## Question: How far does the centre of a wafer lag its rim during a furnace ramp?

Silicon wafers of diameter 200 mm stand in a dense stack. They are all at a uniform 950 °C when the furnace starts to ramp at 5 K/min, and I want to know their state when the rims reach 1000 °C. The rim of each wafer follows the ramp.

The gaps are so narrow that each point of a face exchanges heat only with the point opposite, on an identical neighbour at the same temperature. The faces therefore exchange no net heat, and all heat enters at the rim.

For the hot wafer I use a model with constant, assumed properties:

| Assumed property | Value |
|---|---|
| thermal conductivity $k$ | 0.25 W/(cm K) |
| heat capacity per volume $C$ | 2.2 J/(cm³ K) |
| Young's modulus $E$ (isotropic) | 150 GPa |
| linear expansion coefficient $\alpha$ | 4 ppm/K |
| critical resolved shear stress $\tau_c$ | 1 MPa |

1. What is the temperature difference between rim and centre once the ramp is fully developed?
2. How much of it is present when the rim reaches 1000 °C?
3. What thermal stress does the developed difference cause in a flat wafer with a free rim?
4. Which ramp rate keeps the shear stress of the developed ramp at or below $\tau_c$, for this wafer and for one of diameter 300 mm?

---

## Answer

Let $r$ be the distance from the wafer axis, $R$ the wafer radius and $\beta$ the ramp rate. The data give

$$R=10\ \mathrm{cm},\qquad \beta=\frac{5\ \mathrm{K}}{60\ \mathrm{s}}=0.0833\ \mathrm{K/s}.$$

The start is uniform, the rim is heated evenly and the faces pass no net heat, so the temperature depends on $r$ and time $t$ alone.

### 1. The developed temperature difference

In a fully developed ramp every point warms at the same rate $\beta$. Part 2 shows that the wafer approaches this state.

Take the part of the wafer inside radius $r$, and let $d$ be the wafer thickness. Its volume is $\pi r^2 d$, so warming it at rate $\beta$ takes the power $\pi r^2 d\,C\beta$. This power must be conducted inward through the cylindrical surface of area $2\pi r d$:

$$2\pi r d\,k\,\frac{dT}{dr}=\pi r^2 d\,C\beta .$$

The thickness cancels. With the thermal diffusivity $\kappa=k/C$,

$$\frac{dT}{dr}=\frac{\beta r}{2\kappa}.$$

Integration from the centre to the rim gives

$$\boxed{\Delta T\equiv T(R)-T(0)=\frac{\beta R^2}{4\kappa}}$$

The temperature profile is a parabola, $T(r)-T(0)=\Delta T\,r^2/R^2$.

For the model wafer,

$$\kappa=\frac{0.25\ \mathrm{W/(cm\,K)}}{2.2\ \mathrm{J/(cm^3\,K)}}=0.114\ \mathrm{cm^2/s},$$

$$\Delta T=\frac{(0.0833\ \mathrm{K/s})\,(10\ \mathrm{cm})^2}{4\,(0.114\ \mathrm{cm^2/s})}=18.3\ \mathrm{K}.$$

The rim is hotter than the centre by **18.3 K**. Expressed as a delay, the centre reaches any given temperature $\Delta T/\beta=R^2/(4\kappa)=$ 220 s after the rim. This delay does not depend on the ramp rate.

### 2. How much has developed at the end of the ramp?

Let $T_i$ be the uniform starting temperature. The rim condition is $T(R,t)=T_i+\beta t$, and the interior obeys the heat equation

$$\frac{\partial T}{\partial t}=\frac{\kappa}{r}\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right).$$

Write the solution as the developed ramp plus a remainder $v$:

$$T(r,t)=T_i+\beta t-\Delta T\left(1-\frac{r^2}{R^2}\right)+v(r,t).$$

The first three terms satisfy the heat equation and the rim condition. The remainder therefore obeys the same heat equation with $v(R,t)=0$. The uniform start requires $v(r,0)=\Delta T(1-r^2/R^2)$.

Solutions that vanish at the rim and are finite at the centre are

$$J_0\!\left(\frac{j_n r}{R}\right)\exp\!\left(-\frac{j_n^2\kappa t}{R^2}\right),$$

where $J_0$ is a Bessel function and $j_n$ its $n$th positive zero. To expand the initial parabola in these functions, set $x=r/R$ and use two integrals:

$$\int_0^1 x\,J_0(j_nx)^2\,dx=\frac{J_1(j_n)^2}{2},\qquad
\int_0^1 x(1-x^2)J_0(j_nx)\,dx=\frac{2J_2(j_n)}{j_n^2}=\frac{4J_1(j_n)}{j_n^3}.$$

The second follows by integrating by parts, then using $J_2(j_n)=2J_1(j_n)/j_n$, which holds because $J_0(j_n)=0$. Dividing the second integral by the first gives the expansion coefficients $8/[j_n^3J_1(j_n)]$. At the centre $J_0(0)=1$, so the difference between rim and centre at time $t$ is

$$T(R,t)-T(0,t)=\Delta T\left[1-\sum_{n=1}^{\infty}\frac{8}{j_n^3J_1(j_n)}\exp\!\left(-\frac{j_n^2\kappa t}{R^2}\right)\right].$$

Every exponential decays, so the difference tends to the value of part 1.

The sum can be cut after one term with a definite error bound:

- The signs alternate, because $J_1=-J_0'$ and the slope of $J_0$ changes sign from one zero to the next.
- The magnitudes fall with $n$. The derivative of $x^2(J_0^2+J_1^2)$ is $2xJ_0^2\ge 0$, so $j_n|J_1(j_n)|$ cannot decrease with $n$, and $j_n^3|J_1(j_n)|$ grows.

For an alternating sum with falling terms, the error after the first term is at most the size of the second.

The rim needs

$$t=\frac{(1000-950)\ \mathrm{K}}{0.0833\ \mathrm{K/s}}=600\ \mathrm{s}$$

to reach 1000 °C. With $j_1=$ 2.405, the decay time of the slowest term is

$$\frac{R^2}{j_1^2\kappa}=\frac{(10\ \mathrm{cm})^2}{(2.405)^2\,(0.114\ \mathrm{cm^2/s})}=152\ \mathrm{s}.$$

At the end of the ramp the first term of the sum is 0.0215, and the second has magnitude 1.3 × 10⁻¹⁰. The difference is then

$$(18.3\ \mathrm{K})\,(1-0.0215)=17.9\ \mathrm{K}.$$

So **17.9 K** is present when the rim reaches 1000 °C, which is 2.1 % less than the developed value.

The temperature difference between rim and centre is plotted against the time $t$ since the start of the ramp, for the 200 mm wafer with $\kappa=$ 0.114 cm²/s heated at 5 K/min. It climbs quickly at first, then levels off, and ends just below the horizontal line that marks the developed value $\Delta T$.

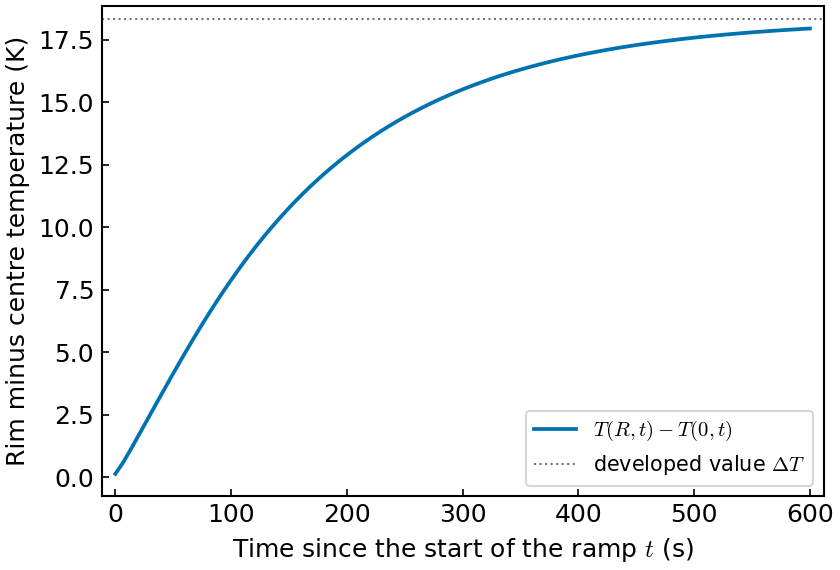

### 3. The thermal stress

Count tension as positive. Let $\sigma_r$ be the radial stress and $\sigma_\theta$ the hoop stress, both averaged through the thin wafer, and let $\nu$ be Poisson's ratio. The wafer is elastic, stays flat, carries no external load and was free of stress at the uniform starting temperature.

Radial force balance reads

$$\sigma_\theta=\frac{d(r\sigma_r)}{dr}.$$

The radial and hoop strains come from one radial displacement $u$, through $\varepsilon_r=du/dr$ and $\varepsilon_\theta=u/r$. They must therefore satisfy $\varepsilon_r=d(r\varepsilon_\theta)/dr$. Let $\vartheta$ be the temperature rise above the starting temperature. Hooke's law with thermal expansion is

$$\varepsilon_r=\frac{\sigma_r-\nu\sigma_\theta}{E}+\alpha \vartheta,\qquad
\varepsilon_\theta=\frac{\sigma_\theta-\nu\sigma_r}{E}+\alpha \vartheta .$$

Insert these strains and use the force balance in the form $\sigma_r-\sigma_\theta=-r\,d\sigma_r/dr$. Poisson's ratio cancels, leaving

$$\frac{d}{dr}\left(\sigma_r+\sigma_\theta+E\alpha \vartheta\right)=0 .$$

A uniform temperature rise drops out of this equation, so the parabolic part alone causes stress. Try $\sigma_r=A(1-r^2/R^2)$, which vanishes at the free rim. Force balance then gives $\sigma_\theta=A(1-3r^2/R^2)$. The terms in $r^2$ cancel if $-4A+E\alpha\Delta T=0$, hence

$$\sigma_r=\frac{E\alpha\Delta T}{4}\left(1-\frac{r^2}{R^2}\right),\qquad
\sigma_\theta=\frac{E\alpha\Delta T}{4}\left(1-\frac{3r^2}{R^2}\right).$$

At the rim,

$$\sigma_\theta(R)=-\frac{E\alpha\Delta T}{2}=-\frac{(0.600\ \mathrm{MPa/K})(18.3\ \mathrm{K})}{2}=−5.50\ \mathrm{MPa}.$$

The minus sign means compression: the cooler interior restrains the expansion of the hot rim.

For slip, the relevant quantity is shear stress. The principal stresses are $\sigma_r$, $\sigma_\theta$ and zero (normal to the faces). Their largest difference anywhere in the wafer is $E\alpha\Delta T/2$, reached at the rim. The maximum shear stress is half of that:

$$\tau_{\max}=\frac{E\alpha\Delta T}{4}=2.75\ \mathrm{MPa}.$$

No slip system, however oriented, can receive a larger resolved shear stress. Here $\tau_{\max}$ exceeds the assumed $\tau_c=$ 1 MPa, so this bound does not exclude slip at 5 K/min.

### 4. The ramp rate that meets the stress limit

Setting $\tau_{\max}=\tau_c$ fixes the allowed temperature difference:

$$\Delta T_c=\frac{4\tau_c}{E\alpha}=\frac{4\,(1\ \mathrm{MPa})}{0.600\ \mathrm{MPa/K}}=6.67\ \mathrm{K}.$$

This value does not contain the wafer radius. Solving the result of part 1 for the ramp rate gives

$$\beta_c=\frac{4\kappa\,\Delta T_c}{R^2}.$$

For the 200 mm wafer,

$$\beta_c=\frac{4\,(0.114\ \mathrm{cm^2/s})(6.67\ \mathrm{K})}{(10\ \mathrm{cm})^2}=0.0303\ \mathrm{K/s}.$$

Multiplying by 60 s/min, and repeating the calculation for the larger radius, gives:

| Wafer diameter | Highest ramp rate $\beta_c$ |
|---|---|
| 200 mm | **1.82 K/min** |
| 300 mm | **0.808 K/min** |

At a fixed temperature difference the ramp rate scales as $R^{-2}$. One factor of $R$ comes from the ratio of heated volume to rim area, which sets the temperature gradient. The other comes from the distance over which that gradient acts. Going from the smaller wafer to the larger one multiplies the permitted rate by $(200/300)^2=0.444$.